# Far-end onset of a gate line: a wrong answer from the one-term formula, and its repair

**The attempt on this page is wrong.** It uses the late-time, one-term settling formula to find when the far end of a gate line starts to rise, and it overestimates that time by 61 %. The same formula is valid for late settling, and the mended derivation gives a bound that separates the two uses.

## Model and question

The gate line is uniform, with length $L$, total resistance $R$ and total capacitance $C$ to conductors held at fixed potential. We take $R$ and $C$ to be constant, and the line to have no inductance and no leakage. Voltages are measured from the gate-off level, and the whole line is at zero before $t=0$. From then on an ideal driver holds the end $x=0$ at $V_0$. The far end, $x=L$, is open.

With the current $I$ counted positive towards the far end, Ohm's law and charge conservation give

$$\frac{\partial V}{\partial x}=-\frac{R}{L}\,I,\qquad \frac{\partial I}{\partial x}=-\frac{C}{L}\,\frac{\partial V}{\partial t}.$$

Eliminating $I$ and writing $\xi=x/L$, $\theta=t/(RC)$ and $u=V/V_0$ leaves a diffusion problem without parameters:

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,\theta)=1,\qquad \frac{\partial u}{\partial\xi}(1,\theta)=0,\qquad u(\xi,0)=0. \tag{1}$$

The far-end rise is $v(\theta)=u(1,\theta)$, and the far-end error is $E(\theta)=1-v(\theta)$. For a target fraction $0<f<1$, let $\theta_f$ be the first scaled time at which $v$ reaches $f$. Each scaled time corresponds to a real time with the same subscript, so $t_f=RC\,\theta_f$.

The setting is an aluminium gate line across a 65-inch television with a 16:9 screen and 2160 rows. The line spans the screen width, so $L$ is 1.44 m. The following parameters are assumed, and the times and voltages that follow belong to this model line.

| Assumed parameter | Value |
|---|---|
| Resistivity $\rho$ of the metal | 3.0 × 10⁻⁸ Ω m |
| Line width $w$ | 20 µm |
| Line thickness $d$ | 500 nm |
| Capacitance per length $C/L$ | 500 pF/m |
| Gate swing $V_0$ | 30 V |
| Frame rate, with no blanking interval | 60 Hz |

The resistance $R=\rho L/(wd)$ is 4.32 kΩ, the capacitance is 719 pF, and $RC$ is 3.11 µs. The row time, which is the frame period divided by the number of rows, is 7.72 µs.

**Question.** What is the onset time, defined as the time the far end takes to rise by the fraction $f$ = 0.01 of the swing, that is, by 0.30 V?

## The wrong attempt

**Line W1.** Expand the far-end error in the decaying modes of the line:

$$E(\theta)=\frac{4}{\pi}\left[e^{-\pi^2\theta/4}-\frac13e^{-9\pi^2\theta/4}+\frac15e^{-25\pi^2\theta/4}-\dots\right].$$

**Line W2 (wrong here).** "The decay rates stand in the ratio 1 : 9 : 25, so the higher modes have died out and the first term is enough":

$$E(\theta)\approx\frac{4}{\pi}\,e^{-\pi^2\theta/4}.$$

**Line W3.** A rise to $f$ leaves the error $1-f$. Solving W2 for this error gives the one-term time

$$t_1=RC\,\theta_1,\qquad \theta_1=\frac{4}{\pi^2}\ln\frac{4}{\pi(1-f)}.$$

**Line W4 (wrong answer).** With $f$ = 0.01, $\theta_1$ is 0.102, so "the onset time is 317 ns".

## The symptom

**The answer does not go to zero with the target.** Lowering $f$ tenfold moves the result of W3 from 317 ns to 305 ns. In the limit $f\to0$ it tends to

$$t_0=\frac{4RC}{\pi^2}\ln\frac4\pi,$$

which is 304 ns. This apparent dead time makes up 96 % of the answer in W4.

**The dead time hides a negative voltage.** According to W2 the far-end rise is $1-(4/\pi)e^{-\pi^2\theta/4}$, which is negative for all $t<t_0$. At $t=0$ it equals $1-4/\pi$, a far-end voltage of −8.20 V on a line that starts at zero. By the maximum principle for the diffusion equation with one driven and one open end, the solution of (1) lies between its initial and driven values, so $0\le u\le1$. The time $t_0$ therefore marks the end of an interval in which W2 is impossible, and the answer in W4 lies just 4.2 % beyond it.

**The answer fails on substitution.** Putting $\theta_1$ back into the series W1 gives a rise of 0.0536, where the target was 0.01.

## The faulty line

The fault is in W2. Line W1 is derived below, and W3 and W4 follow correctly from W2. Write the magnitudes of the terms of W1 as

$$a_n(\theta)=\frac{4}{(2n+1)\pi}\,e^{-(2n+1)^2\pi^2\theta/4},\qquad n=0,1,2,\dots$$

The ratio of the second term to the first is

$$q(\theta)=\frac{a_1}{a_0}=\frac13\,e^{-2\pi^2\theta}. \tag{2}$$

It starts at $1/3$ and falls on the time scale $RC/(2\pi^2)$, which is 157 ns here. A faster decay rate makes a mode small after enough time has passed, and W2 never checks that it has.

At the time given by W3, $e^{-\pi^2\theta_1/4}=\pi(1-f)/4$, so

$$q(\theta_1)=\frac13\left[\frac{\pi(1-f)}{4}\right]^8.$$

For our target the second term is 4.5 % of the first. The quantity sought, however, is the rise

$$v=(1-a_0)+a_1-a_2+\dots,$$

in which $1$ and $a_0$ nearly cancel. At $\theta_1$ the part that was kept is $1-a_0$ = 0.01, while the first dropped term is $a_1$ = 0.0441. The dropped term is 4.4 times the part that was kept. For an onset calculation, $a_1$ has to be small compared with $f$, and being small compared with $a_0$ does not ensure that.

## The mended derivation

### Step 1: the mode series and its remainder

The deficit $1-u$ obeys the diffusion equation, vanishes at $\xi=0$ and has zero slope at $\xi=1$. The separated solutions with these boundary conditions are

$$\sin(k_n\xi)\,e^{-k_n^2\theta},\qquad k_n=\frac{(2n+1)\pi}{2}.$$

The sines are orthogonal on $0\le\xi\le1$, and the square of each integrates to $1/2$. The initial deficit is 1, so the coefficients are

$$2\int_0^1\sin(k_n\xi)\,d\xi=\frac{4}{(2n+1)\pi}.$$

At the far end $\sin k_n=(-1)^n$, which gives W1:

$$E(\theta)=\sum_{n=0}^{\infty}(-1)^n a_n(\theta). \tag{3}$$

For $\theta>0$ the $a_n$ decrease strictly to zero with $n$. By the alternating series theorem the sum lies between successive partial sums:

$$a_0\,(1-q)<E<a_0. \tag{4}$$

Since $q\to0$ as $\theta$ grows, the late far-end error is $(4/\pi)\exp[-\pi^2t/(4RC)]$, with a relative remainder below $q$.

### Step 2: a series suited to early times

Let $U(\xi,s)=\int_0^\infty u\,e^{-s\theta}\,d\theta$ with $s>0$. Problem (1) becomes $\partial_\xi^2U=sU$, with $U=1/s$ at $\xi=0$ and $\partial_\xi U=0$ at $\xi=1$. Its solution is

$$U(\xi,s)=\frac{\cosh\left[\sqrt s\,(1-\xi)\right]}{s\cosh\sqrt s}.$$

At the far end, a geometric series in $e^{-2\sqrt s}$ gives

$$U(1,s)=\frac{1}{s\cosh\sqrt s}=\frac2s\sum_{m=0}^{\infty}(-1)^m e^{-(2m+1)\sqrt s}.$$

For $b>0$, the function $e^{-b\sqrt s}/s$ is the Laplace transform of $\operatorname{erfc}[b/(2\sqrt\theta)]$, where erfc is the complementary error function. These functions are positive and their transforms have a convergent sum, so the series can be inverted term by term:

$$v(\theta)=2\sum_{m=0}^{\infty}(-1)^m\operatorname{erfc}\left[(2m+1)z\right],\qquad z=\frac{1}{2\sqrt\theta}. \tag{5}$$

This series also alternates with decreasing terms, so

$$2\operatorname{erfc}z-2\operatorname{erfc}3z<v<2\operatorname{erfc}z. \tag{6}$$

The lower bound is positive for every $\theta>0$, so the model has no dead time. The upper bound tends to zero as $\theta\to0$, so the initial condition is met.

### Step 3: the onset time

Keeping the first term of (5) and setting it equal to $f$ gives the early-time estimate

$$t_{\mathrm e}=RC\,\theta_{\mathrm e},\qquad \theta_{\mathrm e}=\frac{1}{4z_f^2},\qquad \operatorname{erfc}z_f=\frac f2. \tag{7}$$

For $f$ = 0.01, $z_f$ is 1.985 and $\theta_{\mathrm e}$ is 0.0635. This time we check the dropped term against the target. By (6), $v(\theta_{\mathrm e})$ falls short of $f$ by less than $2\operatorname{erfc}3z_f$, which is 7.5 × 10⁻¹⁷. The mended onset time is

**$t_f$ = 197 ns,**

and a numerical root of the mode series (3) gives the same value to the figures shown.

### Step 4: when the one-term time can be used

By (6), $v<f$ at all times up to $\theta_{\mathrm e}$. By (4), $v>f$ at $\theta_1$ and at all later times. The two estimates therefore bracket the crossing for every target:

$$\theta_{\mathrm e}<\theta_f<\theta_1. \tag{8}$$

To bound the error of $\theta_1$, use $a_0(\theta_1)=1-f=E(\theta_f)$ in the left inequality of (4) and divide by $a_0(\theta_f)$:

$$e^{-\pi^2(\theta_1-\theta_f)/4}>1-q(\theta_f)>1-q(\theta_{\mathrm e}).$$

The last step holds because $q$ decreases with time. Taking logarithms and using $\theta_f>\theta_{\mathrm e}$ once more gives

$$0<\frac{t_1-t_f}{t_f}<B(f),\qquad B(f)=-\frac{4}{\pi^2\theta_{\mathrm e}}\ln\left[1-q(\theta_{\mathrm e})\right]. \tag{9}$$

The bound needs no knowledge of $\theta_f$. It decreases as $f$ grows, because $\theta_{\mathrm e}$ increases with $f$. At the onset target it is 64 %, so it gives no support to W4. At $f=1/2$ it is 0.021 %, and it is smaller for every higher target.

Under the premises of (1), settling to a fractional error $\varepsilon=1-f\le1/2$ therefore takes

$$t\approx\frac{4RC}{\pi^2}\ln\frac{4}{\pi\varepsilon}, \tag{10}$$

and this estimate is too long by less than 0.021 %.

## Size of the error on the television line

The table compares the crossing time $t_f$ with the one-term time $t_1$ of W3 and the early-time estimate $t_{\mathrm e}$ of (7). The values of $t_f$ are roots of (3), summed from $n=0$ to $20$. Inserting them in the independent series (5) returns the targets.

| Target $f$ | $t_f$ (µs) | $t_1$ (µs) | $t_{\mathrm e}$ (µs) | $t_1/t_f$ |
|---|---|---|---|---|
| 0.001 | 0.128 | 0.305 | 0.128 | 2.3821 |
| 0.01 | 0.197 | 0.317 | 0.197 | 1.6070 |
| 0.1 | 0.404 | 0.437 | 0.404 | 1.0802 |
| 0.5 | 1.176 | 1.177 | 1.174 | 1.0002 |
| 0.9 | 3.203 | 3.203 | 2.721 | 1.0000 |
| 0.99 | 6.101 | 6.101 | 3.335 | 1.0000 |

**Error in time.** The wrong attempt gives 317 ns in place of 197 ns. It is late by 120 ns, which is 61 % of the onset time and 1.6 % of the row time. Because (1) contains no parameters, the ratio $t_1/t_f$ depends on $f$ alone. Changing the assumed resistivity, cross-section or capacitance rescales the error in nanoseconds and leaves this ratio unchanged.

**Error in voltage.** At the time when the attempt puts the far end at 0.30 V, it has already reached 1.61 V, or 5.4 times as much. At the correct onset time, W2 gives −2.66 V, which has the wrong sign.

The one-term curve W2 climbs from −8.20 V and stays negative until 304 ns, while the full series (5) starts flat at zero and never falls below it. Both give the far-end voltage against time for $RC$ = 3.11 µs and $V_0$ = 30 V. They draw together only after the onset, so the full series crosses the target of 0.30 V at $t_f$ and W2 reaches it late, at $t_1$.

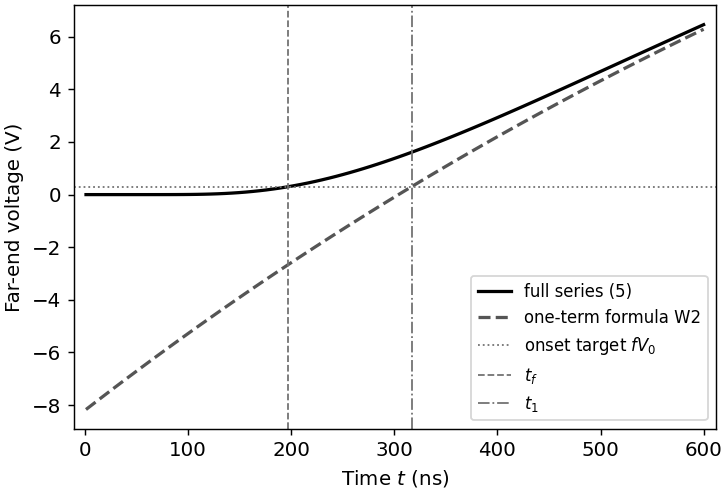

**Late settling.** For $\varepsilon$ = 0.01, equation (10) gives 6.10 µs, and the bound (9) on its relative error is 7.8 × 10⁻¹¹. The model line thus settles to this error within its row time of 7.72 µs, using 79 % of it. The early-time estimate (7) would give 3.34 µs for the same target, which is 45 % too short. On this line the onset time is found from (7) and the settling time from (10).